\section*{Thermopower plateau of a quarter-filled chain at infinite $U$}

\subsection*{Problem}

I model one TCNQ stack of quinolinium (TCNQ)$_2$ by an open Hubbard chain of $L$ sites with spacing $a$, one orbital per molecule and infinite on-site repulsion $U$. I assume that each quinolinium gives one electron to the stacks, so the assumed number of electrons per site is $n=0.5$ (quarter filling). For this model I assume a hopping $t=50$~meV and a $g$-factor $g=2$. The electron charge is $-e$ with $e>0$, and a magnetic field $B$ enters through the Zeeman term:
\begin{equation}
H=-t\sum_{j=1}^{L-1}\sum_{\sigma=\pm1}P\left(c^\dagger_{j\sigma}c_{j+1,\sigma}+\mathrm{h.c.}\right)P+\Delta\sum_{j,\sigma}\sigma\,n_{j\sigma},
\qquad \Delta=\tfrac12 g\mu_B B .
\end{equation}
Here $P$ projects out doubly occupied sites. For transport I assume that current correlations are damped with one constant relaxation time $\tau$, and I take $L\to\infty$ at fixed $\tau$. The thermopower $S$ is defined by $\mathcal E=S\,\partial_xT$ at zero current, with $\mathcal E$ the electrochemical field.

I want to find:
\begin{enumerate}
\item[(a)] the grand potential and, at $B=0$, the ground-state energy and residual entropy per site;
\item[(b)] the thermopower at $B=0$ and $T=300$~K, and its temperature dependence;
\item[(c)] the thermopower at $B=20$~T and $T=20$~K;
\item[(d)] the thermopower at $B=0$ for the filling $n=0.45$, at 100, 200 and 300~K and as $T\to\infty$.
\end{enumerate}

\subsection*{Separating charge and spin}

For $N$ electrons I use the basis
\begin{equation}
c^\dagger_{x_1\sigma_1}\cdots c^\dagger_{x_N\sigma_N}|0\rangle,
\qquad x_1<x_2<\dots<x_N .
\end{equation}
A hop takes an electron to an empty neighbouring site. It passes no other electron, so the operators stay in order, the matrix element is $-t$, and the sequence $\sigma_1,\dots,\sigma_N$ is unchanged. The open chain has no bond that could carry the last electron to the front. The positions therefore move under the Hamiltonian $H_0$ of spinless fermions, and
\begin{equation}
H=H_0\otimes 1+1\otimes\Delta\sum_{r=1}^N\sigma_r .
\label{eq:split}
\end{equation}
The one-particle states of $H_0$ are standing waves $\sin kj$ that vanish at $j=0$ and $j=L+1$:
\begin{equation}
\varepsilon_k=-2t\cos k,\qquad k=\frac{\pi m}{L+1},\quad m=1,\dots,L .
\end{equation}

\subsection*{(a) Thermodynamics}

By \eqref{eq:split} the spins are independent of the positions and of each other. Each has the partition function and mean value
\begin{equation}
z=2\cosh b,\qquad \langle\sigma_r\rangle=-\tanh b,\qquad b=\frac{\Delta}{k_BT}.
\label{eq:spin}
\end{equation}
At chemical potential $\mu$ the sector with $N$ electrons carries the factor $z^N\exp(\mu N/k_BT)$. This is the factor for spinless fermions at the chemical potential
\begin{equation}
\mu_0=\mu+k_BT\ln z .
\label{eq:mu}
\end{equation}
The grand partition function is thus $\prod_k\left[1+z\exp\left((\mu-\varepsilon_k)/k_BT\right)\right]$, and for $L\to\infty$ the grand potential per site is
\begin{equation}
\omega=-k_BT\int_{-\pi}^{\pi}\frac{dk}{2\pi}\,
\ln\left[1+2\cosh\left(\frac{g\mu_BB}{2k_BT}\right)\exp\left(\frac{2t\cos k+\mu}{k_BT}\right)\right].
\end{equation}
The density $n=-\partial\omega/\partial\mu$ fixes $\mu_0$:
\begin{equation}
n=\int_{-\pi}^{\pi}\frac{dk}{2\pi}\,f_k,\qquad
f_k=\frac{1}{\exp\left[(\varepsilon_k-\mu_0)/k_BT\right]+1}.
\label{eq:n}
\end{equation}
I take the entropy per site, $s=-\partial\omega/\partial T$, at fixed $\mu$ and $B$. The temperature dependence of $\mu_0$ in \eqref{eq:mu} adds $n\,\partial(k_BT\ln z)/\partial T$ to the spinless entropy $s_0$:
\begin{equation}
s=s_0+nk_B\,\eta(b),\qquad \eta(b)=\ln(2\cosh b)-b\tanh b .
\label{eq:s}
\end{equation}

I now set $B=0$ and then let $T\to0$. The fermions fill $|k|<\pi n$, so $s_0\to0$, while $\eta(0)=\ln2$. The ground-state energy and residual entropy per site are
\begin{equation}
e_0=\int_{-\pi n}^{\pi n}\frac{dk}{2\pi}\,\varepsilon_k=-\frac{2t}{\pi}\sin\pi n,
\qquad s_{\mathrm{res}}=nk_B\ln2 .
\end{equation}
At $n=1/2$ these are $e_0=-31.8$~meV and $s_{\mathrm{res}}=0.347\,k_B$.

\subsection*{The thermopower formula}

In linear response the Kubo formula, with particle current $J_N$, energy current $J_E$ and heat current $J_E-\mu J_N$, reads
\begin{equation}
S=-\frac{1}{eT}\left(\frac{K_E}{K_N}-\mu\right),
\label{eq:kubo}
\end{equation}
where, for a current $J_A$ evolving in the time $u$,
\begin{equation}
K_A=\frac1L\int_0^\infty du\,\exp(-u/\tau)\int_0^{1/k_BT}d\lambda\,
\langle J_N(-\mathrm i\hbar\lambda)\,J_A(u)\rangle .
\end{equation}
Each current is $(\mathrm i/\hbar)[H,X]$, with $X$ the first moment of the corresponding density. For particles $X_N=a\sum_rx_r$. For energy $X_E=X_0+\Delta a\sum_r\sigma_rx_r$, where $X_0$ places the hopping energy of each bond at its midpoint. The Zeeman term commutes with both moments, so
\begin{equation}
J_N=\sum_rw_r,\qquad J_E=J_0+\Delta\sum_r\sigma_rw_r,
\end{equation}
with $w_r=(\mathrm ia/\hbar)[H_0,x_r]$ and $J_0=(\mathrm i/\hbar)[H_0,X_0]$.

The operators $w_r$ and $J_0$ act on the positions and leave the spins untouched. The trace over spins therefore replaces $\sigma_r$ by its mean \eqref{eq:spin} and $\mu$ by $\mu_0$ in the statistical weight. This gives
\begin{equation}
K_E=K_0-\Delta\tanh b\;K_N ,
\label{eq:KE}
\end{equation}
where $K_0$ (the correlator of $J_0$) and $K_N$ are those of spinless fermions at $\mu_0$.

For one particle $X_0=\tfrac12(X_NH_0+H_0X_N)$, hence $J_0=\tfrac12(J_NH_0+H_0J_N)$. On the infinite chain a plane wave thus carries the particle current $v_k=(2ta/\hbar)\sin k$ and the energy current $\varepsilon_kv_k$. Both currents commute with $H_0$, and the occupations fluctuate independently with variance $f_k(1-f_k)$. It follows that
\begin{equation}
K_N=\frac{\tau}{k_BT}\int_{-\pi}^{\pi}\frac{dk}{2\pi}\,v_k^2f_k(1-f_k),
\end{equation}
and $K_0$ is the same integral with an extra factor $\varepsilon_k$. In the ratio $\tau$ and $a$ cancel:
\begin{equation}
\bar\varepsilon\equiv\frac{K_0}{K_N}
=\frac{\int_0^\pi dk\,\varepsilon_k\sin^2k\;f_k(1-f_k)}{\int_0^\pi dk\,\sin^2k\;f_k(1-f_k)} .
\label{eq:ebar}
\end{equation}
Inserting \eqref{eq:KE} and $\mu=\mu_0-k_BT\ln z$ into \eqref{eq:kubo}, I obtain
\begin{equation}
S=S_0-\frac{k_B}{e}\,\eta(b),\qquad S_0=-\frac{\bar\varepsilon-\mu_0}{eT}.
\label{eq:S}
\end{equation}
Here $S_0$ is the thermopower of spinless fermions at the same $n$ and $T$. By \eqref{eq:s} the second term is the spin entropy per electron divided by the charge $-e$. At $B=0$ it equals $-(k_B/e)\ln2$.

\subsection*{(b) The plateau}

The substitution $k\to\pi-k$ reverses the sign of $\varepsilon_k$. For $\mu_0=0$ it turns $f_k$ into $1-f_k$, so \eqref{eq:n} gives $n=1/2$ at every temperature: the quarter-filled electron band is a half-filled spinless band. The weight $\sin^2k\,f_k(1-f_k)$ is unchanged by the substitution, so $\bar\varepsilon=0$ and $S_0=0$.

At $T=300$~K and $B=0$, equation \eqref{eq:mu} gives $\mu=-k_BT\ln2=-17.9$~meV. Each electron then carries the heat $\bar\varepsilon-\mu=17.9$~meV, and
\begin{equation}
S=-\frac{k_B}{e}\ln2=-\left(86.17\ \mu\mathrm{V/K}\right)\ln2=-59.7\ \mu\mathrm{V/K}.
\end{equation}
Neither $T$ nor $t$ appears, so the thermopower of the model is a plateau at this value for all $T>0$.

\subsection*{(c) The plateau in a field}

Equation \eqref{eq:n} does not contain $B$ when written in terms of $\mu_0$, so $\mu_0=0$ and $S_0=0$ still hold. At $B=20$~T and $T=20$~K I have $\Delta=1.158$~meV and $k_BT=1.723$~meV. Hence $b=0.672$, $\eta=0.510$ and
\begin{equation}
S=-\frac{k_B}{e}\,\eta(b)=-43.9\ \mu\mathrm{V/K}.
\end{equation}
Since $d\eta/db=-b/\cosh^2b$ is negative for $b>0$, the field lowers $|S|$, here to 73.6\,\% of the plateau value.

\subsection*{(d) Away from quarter filling}

For $n=0.45$ and $B=0$ I solve \eqref{eq:n} numerically for $\mu_0$, evaluate \eqref{eq:ebar} and insert both into \eqref{eq:S}:
\begin{center}
\begin{tabular}{ccccc}
\hline
$T$ (K) & $\mu_0$ (meV) & $\bar\varepsilon$ (meV) & $S_0$ ($\mu$V/K) & $S$ ($\mu$V/K)\\
\hline
100 & $-15.43$ & $-15.01$ & $-4.2$ & $-63.9$\\
200 & $-14.66$ & $-12.72$ & $-9.7$ & $-69.4$\\
300 & $-13.95$ & $-9.84$ & $-13.7$ & $-73.4$\\
\hline
\end{tabular}
\end{center}
The spinless term is now negative, and $|S|$ grows from row to row. As $T\to\infty$, $f_k\to n$, so $\mu_0/k_BT\to\ln[n/(1-n)]$. Also $\bar\varepsilon/k_BT\to0$, because $|\bar\varepsilon|\le2t$. The limit is
\begin{equation}
S\to-\frac{k_B}{e}\ln\frac{2(1-n)}{n}=-77.0\ \mu\mathrm{V/K}.
\end{equation}
At $n=1/2$ this expression returns the plateau of part (b).

Evaluating \eqref{eq:S} over a range of temperatures, at $B=0$ and $t=50$~meV, I obtain the plotted thermopower for the two fillings. At $n=1/2$ the spinless term vanishes and $S$ stays at $-59.7\ \mu$V/K. At $n=0.45$ the curve lies close to this plateau at low temperature, falls below it as the negative term $S_0$ grows in size, and levels off towards the limit $-77.0\ \mu$V/K.

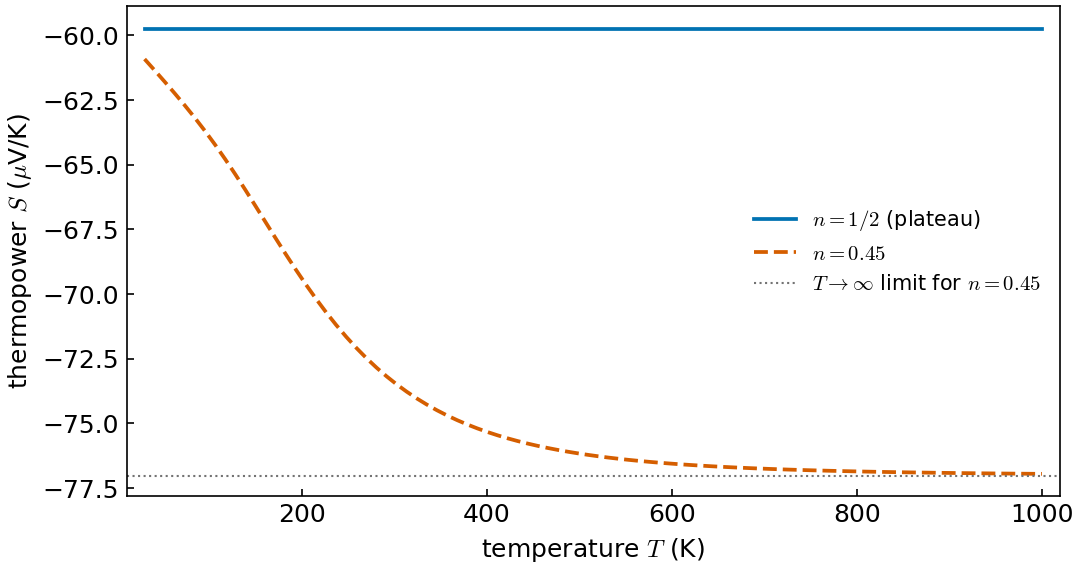

These values belong to the model. The plateau at $-59.7\ \mu$V/K rests on infinite $U$, nearest-neighbour hopping on an open chain, a constant relaxation time, $B=0$ and $n=1/2$.